Line hot spot on a dielectric spreader with size-limited conductivity

I consider a flat film of thickness d on a support that leads to a heat sink. A source runs along the y axis on top of the film and delivers the power Q per unit length, in W/m. Nothing depends on y, the coordinate x runs across the line, and θ is the temperature rise above the sink. I start from five premises.

P1. The state is steady, and no material parameter depends on temperature.
P2. Fourier's law holds locally in the film, with a uniform in-plane conductivity k.
P3. The support acts as an area resistance R, in m² K/W, independent of d. At each x it draws the flux θ/R from the underside of the film, and it carries no heat sideways.
P4. The temperature of the film is the same at all depths.
P5. The top face takes in the flux p(x) of the source and exchanges no other heat.

Problem 1. The spreading length

Find the equation for θ(x) and the length over which the film spreads heat.

Solution. By P2 and P4 the heat current along the film, per unit length of the line, is J = −kd θ′, where a prime denotes the derivative with respect to x. A strip between x and x + Δx receives pΔx from above, loses (θ/R)Δx to the support, and loses J(x + Δx) − J(x) sideways. In the steady state these balance, so J′ = p − θ/R, or

kd θ″ − θ/R = −p(x).   (1)

Where p = 0 the solutions are exp(x/λ) and exp(−x/λ), with

λ = √(kdR).   (2)

I call λ the spreading length. The film enters (1) through the product kd, its sheet conductance, in W/K.

Problem 2. The peak under a line source

Solve (1) for p = Qδ(x) on an infinitely wide film. Then find how the peak changes if the film ends in insulated edges at x = ±L.

Solution. The solution that is continuous, even in x and bounded far away is θ = θ₀ exp(−|x|/λ). By symmetry each half of the film takes the current Q/2 from the line, so kd θ₀/λ = Q/2. With (2) this gives

θ₀ = Qλ/(2kd) = QR/(2λ) = (Q/2)√(R/(kd)).   (3)

The integral of θ/R over all x is 2λθ₀/R = Q, so the support receives the whole power. 

With insulated edges the slope vanishes at x = ±L, so θ = A cosh[(L − |x|)/λ]. The condition at the line becomes (kdA/λ) sinh(L/λ) = Q/2, and the peak is

θ(0) = θ₀ coth(L/λ).   (4)

At L = 3λ this exceeds θ₀ by 0.50 percent. By a wide film I mean L ≫ λ, and from here on I take L infinite.

Problem 3. The conductivity of a thin film

Let phonons carry the heat. Model them as one population with heat capacity C per volume and mean square velocity ⟨v_x²⟩ along x, both independent of d. Two independent random processes return a carrier to local equilibrium: scattering in the bulk at the rate 1/τ_b, and scattering at the faces at the rate v_w/d. The constant speed v_w measures how effectively the faces scatter. Take both rates to be the same for all carriers at all depths, and find k(d).

Solution. Since the processes are independent, the probability that a carrier has flown for a time t without scattering is the product exp(−t/τ_b) exp(−v_w t/d). The mean time since its last scattering is the integral of this probability over t from 0 to ∞:

τ = 1/(1/τ_b + v_w/d).

A carrier that passes x with velocity v_x was therefore last in equilibrium, on average, at x − v_x τ. To first order in the gradient it brings along the temperature excess −v_x τθ′. I multiply by Cv_x and average over the carriers to get the heat flux −C⟨v_x²⟩τθ′, so k = C⟨v_x²⟩τ. With the bulk conductivity k_b = C⟨v_x²⟩τ_b and the length M = v_w τ_b, this reads

k = k_b/(1 + M/d).   (5)

M is the thickness at which the two rates are equal and k = k_b/2. The sheet conductance is

kd = k_b d²/(d + M).   (6)

For d ≫ M it grows as d. For d ≪ M it grows as d², because the cross section and the conductivity are then each proportional to d.

Problem 4. The peak with size-limited conductivity

Combine Problems 2 and 3, and find how the peak scales with thickness.

Solution. Putting (6) into (3) and (2), I obtain

θ₀ = Q√[R(d + M)/k_b]/(2d),   (7)

and λ = d√[k_b R/(d + M)]. Equation (7) holds under P1 to P5 for a line source on a wide film whose carriers obey the two-rate model of Problem 3.

To separate scale from shape I set ξ = d/M and θ* = (Q/2)√(R/(k_b M)). Then θ₀ = θ*√(1 + ξ)/ξ, with the limits

θ₀ ≈ θ*/√ξ = (Q/2)√(R/(k_b d))   for d ≫ M,
θ₀ ≈ θ*/ξ = (Q/(2d))√(RM/k_b)   for d ≪ M.

The two asymptotes cross at d = M, where each equals θ* and the full expression equals √2 θ*. The local exponent is

n = −∂ ln θ₀/∂ ln d = 1 − d/[2(d + M)] = (d + 2M)/[2(d + M)].   (8)

It rises steadily from 1/2 in a thick film, through 3/4 at d = M, to 1 in a thin film. The peak thus changes from 1/√d scaling to 1/d scaling as the thickness falls below M. Halving a thick film multiplies the peak by √2, and halving a thin one doubles it.

The thick-film asymptote is also the estimate θ_b that I would get by using k_b at every thickness. Dividing (7) by it gives

θ₀/θ_b = √(1 + M/d),   (9)

so the bulk conductivity underestimates the peak at every d.

Squaring (7) gives (2θ₀d/Q)² = (R/k_b)(d + M). As a function of d the left side is a straight line with slope R/k_b that extrapolates to zero at d = −M. Peaks at two thicknesses therefore fix M and the ratio R/k_b, but they do not fix R and k_b separately.

Problem 5. The thickness for an allowed rise

Find the smallest thickness d_a for which (7) does not exceed an allowed rise θ_a.

Solution. Since n > 0, the peak falls steadily with d, and d_a is the thickness at which θ₀ = θ_a. I define d_b = Q²R/(4k_b θ_a²), the thickness that would suffice if the film had its bulk conductivity. The condition becomes d_a² = d_b(d_a + M). The product of the two roots of this quadratic is −d_b M, so one root is positive:

d_a = (d_b/2)[1 + √(1 + 4M/d_b)].   (10)

For d_b ≫ M this tends to d_b + M, and boundary scattering costs one extra thickness M. For d_b ≪ M it tends to the geometric mean √(d_b M). Since d_b ∝ Q², the required thickness grows in proportion to Q in the thin regime and as Q² in the thick regime.

Problem 6. A source of finite width

Keep P1 to P5 and replace the line by the profile p(x) = (Q/w) exp(−πx²/w²), which has total power Q and central flux Q/w. Find the central rise θ_w and bound its difference from θ₀.

Solution. Equation (1) is linear, so I add the contributions of line sources of strength p(x)Δx. By Problem 2, a line at x contributes to the centre in proportion to exp(−|x|/λ):

θ_w = (θ₀/w) ∫ exp(−πx²/w² − |x|/λ) dx,

with the integral over all x. Completing the square on each half axis gives

θ_w = θ₀ exp(s²) erfc(s),   s = w/(2√π λ),   (11)

where erfc is the complementary error function.

For the bound I use 1 − |x|/λ ≤ exp(−|x|/λ) ≤ 1 inside the integral. The mean of |x| over the profile is w/π, so

1 − w/(πλ) ≤ θ_w/θ₀ ≤ 1.   (12)

A finite width lowers the peak, by a fraction no larger than w/(πλ).

Problem 7. Temperature differences across the thickness

Drop P4 and let Fourier's law hold across the film with a conductivity k_z. For the source of Problem 6, find the peak θ_p on the top face, and find the range of w in which (7) approximates it.

Solution. I measure z upward from the underside of the film. The temperature obeys k ∂²θ/∂x² + k_z ∂²θ/∂z² = 0, with k_z ∂θ/∂z = θ/R at z = 0 and k_z ∂θ/∂z = p at z = d. I use the transform Θ(q, z) = ∫ θ(x, z) exp(−iqx) dx. Everything is even in x, so q > 0 suffices. The transform of the source is P(q) = Q exp(−q²w²/(4π)).

With μ = q√(k/k_z) the equation becomes ∂²Θ/∂z² = μ²Θ. The solution that meets the lower boundary condition is proportional to cosh(μz) + sinh(μz)/(k_z μR). The upper condition then gives the ratio Z = Θ(q, d)/P(q) of surface temperature to flux:

Z = [R + tanh(μd)/(k_z μ)]/[1 + R k_z μ tanh(μd)].   (13)

Z and P are positive, so the inverse transform is largest at x = 0, where

θ_p = (Q/π) ∫₀^∞ Z(q) exp(−q²w²/(4π)) dq.   (14)

The transform of (1) gives instead the ratio Z₀ = R/(1 + λ²q²), and (14) with Z₀ in place of Z returns θ_w. To compare the two ratios I define the cross-plane resistance r = d/k_z, together with ρ = R/r, u = μd and η = tanh u. Then λ²q² = ρu², and

Z/r = (ρ + η/u)/(1 + ρuη),   Z₀/r = ρ/(1 + ρu²).

Subtracting, I find

(Z − Z₀)/r = [η/u + ρuη + ρ²u(u − η)]/[1 + ρuη + ρu² + ρ²u³η].

Because 0 < η < u, the numerator is positive and its first term is below 1. Its second term appears unchanged in the denominator. Its third term is at most ρ²u³η, provided that u − η ≤ u²η. That inequality is equivalent to f(u) = (1 + u²) sinh u − u cosh u ≥ 0, which holds because f(0) = 0 and the derivative of f is u sinh u + u² cosh u ≥ 0. Hence 0 ≤ Z − Z₀ ≤ r at every q.

The Gaussian weight in (14) is positive and its integral is π/w, so θ_w ≤ θ_p ≤ θ_w + Qr/w. I divide by θ₀ = QR/(2λ) and use (12):

−w/(πλ) ≤ θ_p/θ₀ − 1 ≤ 2λr/(Rw).   (15)

Equation (7) therefore approximates the peak on the top face when

2λr/R ≪ w ≪ πλ.   (16)

This is what I mean by a narrow source. A window of such widths exists when r ≪ R, that is, when the resistance across the film is small compared with the resistance beneath it.

Problem 8. Hexagonal boron nitride over silicon dioxide

Model a hexagonal boron nitride film by the assumed parameters k_b = 400 W/(m K) and M = 50 nm. It lies on a silicon dioxide layer of thickness a = 300 nm with an assumed conductivity k_ox = 1.5 W/(m K). The contact between film and oxide has an assumed resistance R_i = 2 × 10⁻⁸ m² K/W, and the underside of the oxide is the sink. A line delivers Q = 200 W/m. Find the peak for thicknesses on both sides of M, and the thickness that holds it to θ_a = 30 K.

Solution. The numbers that follow rest on assumed parameters and belong to this model of the stack. The same flux crosses the contact and the oxide, so their resistances add:

R = R_i + a/k_ox = 2.20 × 10⁻⁷ m² K/W.

The temperature scale is θ* = 10.5 K. From (5), (2), (7), (9) and (8) I get:

d (nm) | k (W/(m K)) | λ (nm) | θ₀ (K) | θ_b (K) | n
10 | 66.7 | 383 | 57.4 | 23.5 | 0.917
20 | 114 | 709 | 31.0 | 16.6 | 0.857
50 | 200 | 1480 | 14.8 | 10.5 | 0.750
200 | 320 | 3750 | 5.86 | 5.24 | 0.600

The third row is the crossover d = M. In the first row the peak is 2.45 times the bulk estimate. Halving the film from 20 nm to 10 nm multiplies the peak by 1.85, which is closer to the thin-film factor 2 than to the thick-film factor √2.

For the allowed rise, the bulk conductivity would call for d_b = 6.11 nm. By (9), a film of that thickness reaches 90.9 K. Equation (10) gives the required thickness d_a = 20.8 nm, which is 3.40 times d_b.

Problem 9. The same film in the complete stack

Give the source of Problem 8 the width w = 100 nm, and give the film an assumed cross-plane conductivity k_z = 4 W/(m K) at every thickness. Drop P3 as well: let the oxide conduct isotropically and rest, in perfect contact, on a silicon wafer of thickness H = 0.3 mm whose back face is the sink. For silicon take k_Si = 130 W/(m K), a compiled value (Ioffe Institute). Apply Fourier's law in each layer, find the peak θ_s, and compare it with (7).

Solution. I derived (13) at a single q, so it holds for any uniform layer if R is replaced by the ratio of temperature to flux, at that q, of whatever lies beneath. In an isotropic layer μ = q. I work upward from the sink, where the ratio is zero:

Z_Si = tanh(qH)/(k_Si q),
Z_ox = [Z_Si + tanh(qa)/(k_ox q)]/[1 + Z_Si k_ox q tanh(qa)].

The contact adds R_i. Thus θ_s is the integral (14), with R in (13) replaced by R_i + Z_ox. I evaluate the integrals numerically and list the four stages: the line formula (7), the finite width (11), the film resolved in depth (14), and the complete stack.

d (nm) | θ₀ (K) | θ_w (K) | θ_p (K) | θ_s (K)
10 | 57.4 | 53.0 | 54.8 | 55.2
20 | 31.0 | 29.7 | 32.7 | 35.2
50 | 14.8 | 14.5 | 19.0 | 21.6
200 | 5.86 | 5.81 | 12.3 | 14.5

For the thinnest film the window (16) runs from 8.70 nm to 1200 nm, and w lies inside it by more than a factor of ten at each end. By (15), θ_p is then within a tenth of θ₀. For the thickest film the lower end of the window is 1710 nm, which exceeds w. There θ_s is more than twice θ₀, and the largest step along the row is the one from θ_w to θ_p, caused by the resistance across the film.

For the two films thinner than M, the peak of the complete stack differs from (7) by less than a fifth of θ₀. Between these two thicknesses the mean exponent, −Δ ln θ/Δ ln d, is 0.89 for the line formula and 0.65 for the complete stack, so the complete stack gains less from a thicker film than (7) predicts. At the thickness d_a = 20.8 nm, for which (7) gives 30 K, the complete model stack reaches 34.3 K. Since the rise is proportional to the power, this film meets the allowed rise in the complete stack for Q up to 175 W/m.

At which thicknesses does the line formula describe the peak of the complete stack? I plot θ₀ from (7), its two asymptotes and θ_s against d, for Q = 200 W/m, w = 100 nm, M = 50 nm and the other parameters as above. The line formula bends from 1/d to 1/√d scaling around d = M, while the flatter curve θ_s crosses it between 10 nm and 20 nm and exceeds it by a growing factor in thicker films.

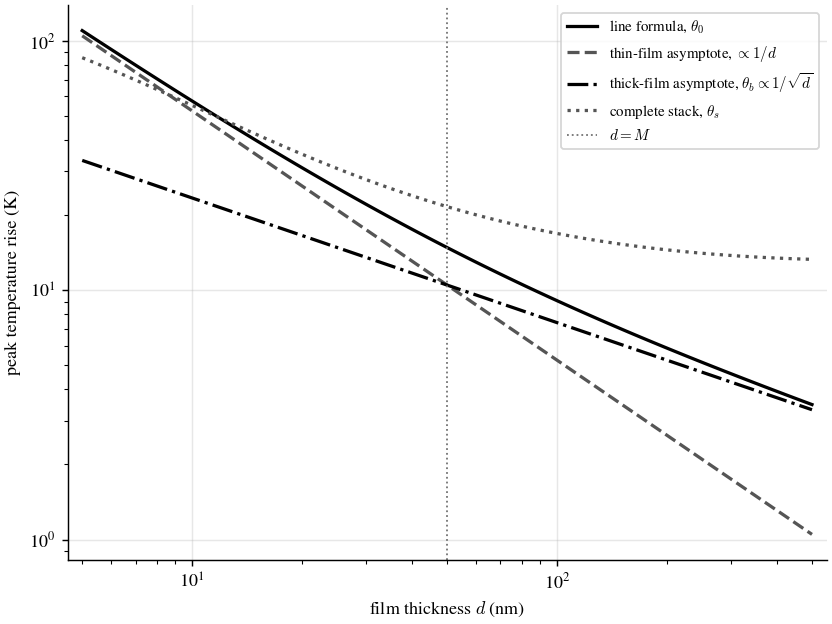

